# Logarithmic capture at grain boundaries in polycrystalline silicon

A grain boundary that traps electrons becomes charged, and its charge repels the electrons that could be trapped next. If the repulsive barrier rises linearly with the captured density $n$, few of the empty states are filled and losses are negligible, the density captured after a time $t$ is approximately

$$n(t)=\frac1a\,\ln\!\left(1+\frac t\tau\right).$$

Here $a$ is the barrier rise per unit of trapped density divided by $k_BT$, and $1/(a\tau)$ is the capture rate at $t=0$. The derivation below obtains $a$ from the electrostatics of the boundary and $\tau$ from $a$ and the initial capture rate, solves the rate equation, and bounds the error caused by the terms left out.

## Premises and conventions

The boundary is a plane at $x=0$ in n-type silicon. All trapped densities are per unit area of this plane, so $a$ has the unit of an area. The elementary charge is $q>0$, and energies are electron energies measured upward.

1. The grains have a uniform density $N_D$ of ionised donors and permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. No voltage is applied across the boundary.
2. A boundary state is neutral when empty and carries $-q$ when filled. The charge is treated as a uniform sheet.
3. At $t=0$ the boundary holds $N_0$ trapped electrons and has $M$ empty states, both per unit area. At time $t$ it holds $N=N_0+n$, with $n(0)=0$.
4. Each side of the boundary is depleted of free carriers over a width $w$, and the grain is neutral beyond it. The depletion edges follow the trapped charge without delay.
5. Free electrons are non-degenerate and stay in thermal equilibrium between the grain interior and the boundary plane.
6. All states have the same capture cross-section $\sigma$, and the electrons have a mean thermal speed $v$.
7. Each filled state loses its electron at a constant rate $r$, which covers both electron emission and hole capture.

## Step 1: the barrier as a function of trapped charge

Let $E(x)$ be the conduction-band edge relative to its value in the neutral grain. In the depleted layer on the right, $0<x<w$, Poisson's equation reads

$$\frac{d^2E}{dx^2}=\frac{q^2N_D}{\varepsilon}.$$

At the depletion edge both the energy and the field vanish: $E(w)=0$ and $E'(w)=0$. Integrating twice gives

$$E(x)=\frac{q^2N_D}{2\varepsilon}(w-x)^2 .$$

The left side is its mirror image. The barrier is the value at the boundary plane, $E_b=q^2N_Dw^2/(2\varepsilon)$.

Overall neutrality requires the donor charge of both layers to balance the trapped electrons, so $2N_Dw=N$. Inserting $w=N/(2N_D)$ gives

$$E_b(N)=\frac{q^2N^2}{8\varepsilon N_D}.$$

## Step 2: the linear rise

Put $N=N_0+n$ and expand the square:

$$E_b=E_0+\frac{q^2N_0}{4\varepsilon N_D}\,n+\frac{q^2}{8\varepsilon N_D}\,n^2,
\qquad E_0=\frac{q^2N_0^2}{8\varepsilon N_D}.$$

The coefficient of $n$ is the initial barrier rise per unit of trapped density. Dividing it by $k_BT$ defines

$$a=\frac{q^2N_0}{4\varepsilon N_Dk_BT}.$$

The ratio of the quadratic term to the linear term is $n/(2N_0)$. The linear term therefore dominates the rise when $n\ll 2N_0$. The capture rate of Step 3 contains the factor $\exp(-E_b/k_BT)$, so using the linear term alone there also requires the quadratic term to be small against $k_BT$, that is, $an^2/(2N_0)\ll1$. The quadratic term returns in Step 5, where its effect is bounded.

## Step 3: the capture rate

By premise 5, the free-electron density at the boundary plane is $N_D\exp(-E_b/k_BT)$. Each empty state captures at $\sigma v$ times this density, and $M-n$ states are empty. Subtracting the losses of premise 7 gives

$$\frac{dn}{dt}=\sigma vN_D(M-n)\,e^{-E_b/k_BT}-r(N_0+n).$$

Three simplifications lead to the logarithmic law:

- far from saturation, $M-n$ is replaced by $M$;
- the barrier is replaced by its linear form, $E_0+a k_BT\,n$;
- the loss term is dropped.

What remains is

$$\frac{dn}{dt}=R_0e^{-an},\qquad R_0=\sigma vN_DM\,e^{-E_0/k_BT}.$$

Define the time

$$\tau=\frac1{aR_0}.$$

The rate equation then takes the form

$$\frac{dn}{dt}=\frac1{a\tau}\,e^{-an}.$$

## Step 4: solution and meaning

Separate the variables and integrate from $n(0)=0$:

$$\int_0^n e^{an'}\,dn'=\int_0^t\frac{dt'}{a\tau}
\quad\Longrightarrow\quad
\frac{e^{an}-1}{a}=\frac{t}{a\tau}.$$

Multiplying by $a$ and taking the logarithm gives

$$\boxed{\,n(t)=\frac1a\ln\!\left(1+\frac t\tau\right)}$$

Several consequences follow.

**Short times.** For $t\ll\tau$, the expansion $\ln(1+t/\tau)\approx t/\tau$ gives $n\approx t/(a\tau)=R_0t$. The barrier has not yet changed enough to slow the capture.

**Long times.** For $t\gg\tau$, each tenfold increase in $t$ adds nearly the same density, $\ln(10)/a$. This statement still requires the three simplifications of Step 3.

**Barrier rise.** The linear part of the rise is $ak_BTn=k_BT\ln(1+t/\tau)$. At $t=\tau$ it equals $k_BT\ln2$.

**Removal of the feedback.** If $a\to0$ at fixed $R_0$, then $\ln(1+aR_0t)/a\to R_0t$. The logarithm thus comes from the charge feedback and not from a spread of cross-sections, since all states were given the same $\sigma$.

**Comparison with a fixed barrier.** Suppose the barrier stayed at $E_0$ and losses were absent. The rate equation would be $dn/dt=R_0(1-n/M)$, with the solution

$$n_{\rm fix}(t)=M\left(1-e^{-R_0t/M}\right).$$

Its time constant is $M/R_0=aM\tau$. When $aM\gg1$, the rising barrier slows the capture long before the supply of empty states runs low.

### Reading the parameters from filling-pulse data

Differentiating the boxed result and inverting the rate gives a straight line in $t$:

$$\left(\frac{dn}{dt}\right)^{-1}=a(t+\tau).$$

The slope is $a$ and the intercept at $t=0$ is $a\tau$. Suppose a capacitance-transient measurement gives a signal $S=Kn$ with constant $K$, where $t$ is the length of the filling pulse. Then

$$\left(\frac{dS}{dt}\right)^{-1}=\frac aK(t+\tau).$$

The intercept divided by the slope gives $\tau$ without knowledge of $K$. Finding $a$ requires $K$. Once $a$ is known, Step 2 yields the initial trapped density:

$$N_0=\frac{4\varepsilon N_Dk_BT\,a}{q^2}.$$

## Step 5: a bound on the omitted terms

The full rate equation of Step 3 can be compared with the logarithmic law without solving it. Introduce the scaled quantities

$$u=an,\quad \theta=\frac t\tau,\quad \mu=aM,\quad \nu=aN_0=\frac{2E_0}{k_BT},\quad \eta=r\tau .$$

The quadratic part of the barrier, divided by $k_BT$, becomes $u^2/(2\nu)$. To see this, note that the quadratic term is $n/(2N_0)=u/(2\nu)$ times the linear term $u$.

Multiplying the full rate equation by $a\tau=1/R_0$ turns its left side into $a\tau\,dn/dt=du/d\theta\,$, because $du/d\theta=a\tau\,dn/dt$. The result is

$$\frac{du}{d\theta}=e^{-u}g(u),\qquad
g(u)=\left(1-\frac u\mu\right)e^{-u^2/(2\nu)}-\eta(\nu+u)e^u .$$

The first factor in $g$ describes the filling of states, the second the quadratic barrier term, and the last term the losses. Setting $g=1$ recovers the logarithmic law.

Consider a pulse of scaled length $\theta_p$. Let $U_p=\ln(1+\theta_p)$ be the logarithmic prediction at its end, and define

$$f=g(U_p).$$

Assume $f>0$. The loss term is not positive, so this condition requires $U_p<\mu$. On the interval $0\le u\le U_p$, both factors of the first term are positive and do not increase, while the subtracted loss does not decrease. Hence $g$ does not increase there, and

$$f\le g(u)\le1 .$$

Now multiply the scaled equation by $e^u$. Its left side becomes a total derivative:

$$\frac{d}{d\theta}e^u=g(u).$$

Integrating the two inequalities from $u=0$ at $\theta=0$ gives

$$1+f\theta\le e^u\le1+\theta .$$

These inequalities keep $u$ between $0$ and $U_p$ up to the end of the pulse, so the bounds on $g$ remain valid throughout. In the original variables,

$$\frac1a\ln\!\left(1+\frac{ft}{\tau}\right)\le n(t)\le\frac1a\ln\!\left(1+\frac t\tau\right),
\qquad 0\le t\le t_p .$$

The logarithmic law is therefore an upper bound on the solution of the full rate equation. Its excess is at most $\ln(1/f)/a$, because $(1+\theta)/(1+f\theta)\le1/f$ for $0<f\le1$.

## Numerical illustration: a filling pulse at one grain boundary

The relative static permittivity of silicon is 11.7 at 300 K (compiled value, Ioffe Institute). The other material and boundary parameters are assumed, so the results describe a model boundary:

| Assumed parameter | Value |
|---|---|
| donor density $N_D$ | 10¹⁸ cm$^{-3}$ |
| initially trapped density $N_0$ | 4 × 10¹² cm$^{-2}$ |
| initially empty states $M$ | 6 × 10¹² cm$^{-2}$ |
| cross-section $\sigma$ | 10⁻¹⁶ cm$^2$ |
| thermal speed $v$ | 10⁷ cm/s |
| loss rate $r$ per filled state | 10 s$^{-1}$ |
| grain width | 200 nm |

**Barrier and feedback.** Step 1 gives an initial barrier $E_0=$ 0.309 eV. Step 2 gives $a=$ 5.98 × 10⁻¹² cm$^2$, so the density that raises the linear barrier by $k_BT$ is $1/a=$ 1.67 × 10¹¹ cm$^{-2}$.

**Time scale.** The initial capture rate is $R_0=$ 3.82 × 10¹⁶ cm$^{-2}$ s$^{-1}$. Hence $\tau=1/(aR_0)=$ 4.38 µs.

**Captured density.** Take a longest pulse of 100 µs. Step 5 then gives $f=$ 0.711, which also serves for the shorter pulses. The table lists the logarithmic law and the lower bound for the full rate equation.

| Pulse length (µs) | Logarithmic law (cm$^{-2}$) | Lower bound (cm$^{-2}$) |
|---|---|---|
| 1 | 3.44 × 10¹⁰ | 2.51 × 10¹⁰ |
| 10 | 1.99 × 10¹¹ | 1.61 × 10¹¹ |
| 100 | 5.30 × 10¹¹ | 4.76 × 10¹¹ |

**Check by direct integration.** The time at which the full equation reaches a given $u$ is $\tau\int_0^u e^{s}/g(s)\,ds$. It reaches the lower bound in the last row after 84.2 µs and the logarithmic value after 124 µs. The pulse length lies between these times, as the bounds require.

The captured density $n$ is plotted against the pulse length on a logarithmic time axis, for the boundary parameters assumed above at 300 K and with $f=$ 0.711 held at its value for the longest pulse. The logarithmic law bends upward around $\tau$ and approaches a straight line at longer times. The solution of the full rate equation lies between the two curves.

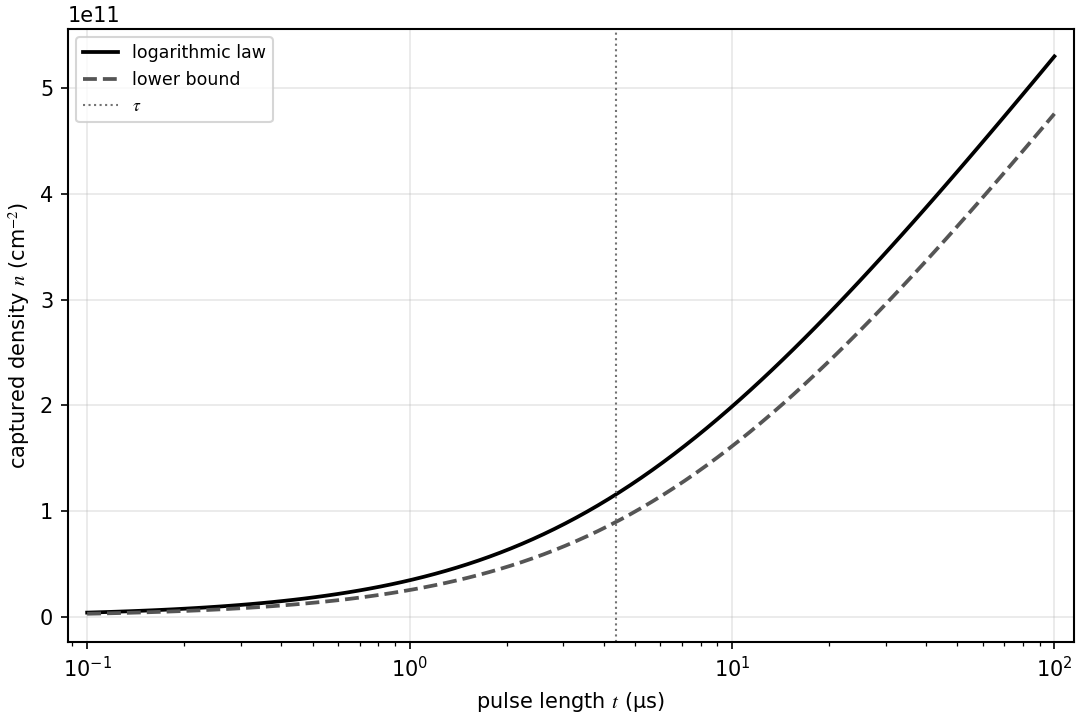

**Size of the feedback.** At the end of the longest pulse the logarithmic law gives a linear barrier rise of 82.0 meV. With the barrier fixed at $E_0$ and no losses, the same pulse would fill 2.82 × 10¹² cm$^{-2}$, more than the logarithmic law allows.

**Check of the geometry.** With the logarithmic value of $n$, the depletion width on each side is at most 22.7 nm. Two such layers fit within the assumed grain width, so a neutral interior remains, as premise 4 requires.

For this model boundary, the longest pulse captures between 4.76 × 10¹¹ and 5.30 × 10¹¹ electrons per cm$^2$.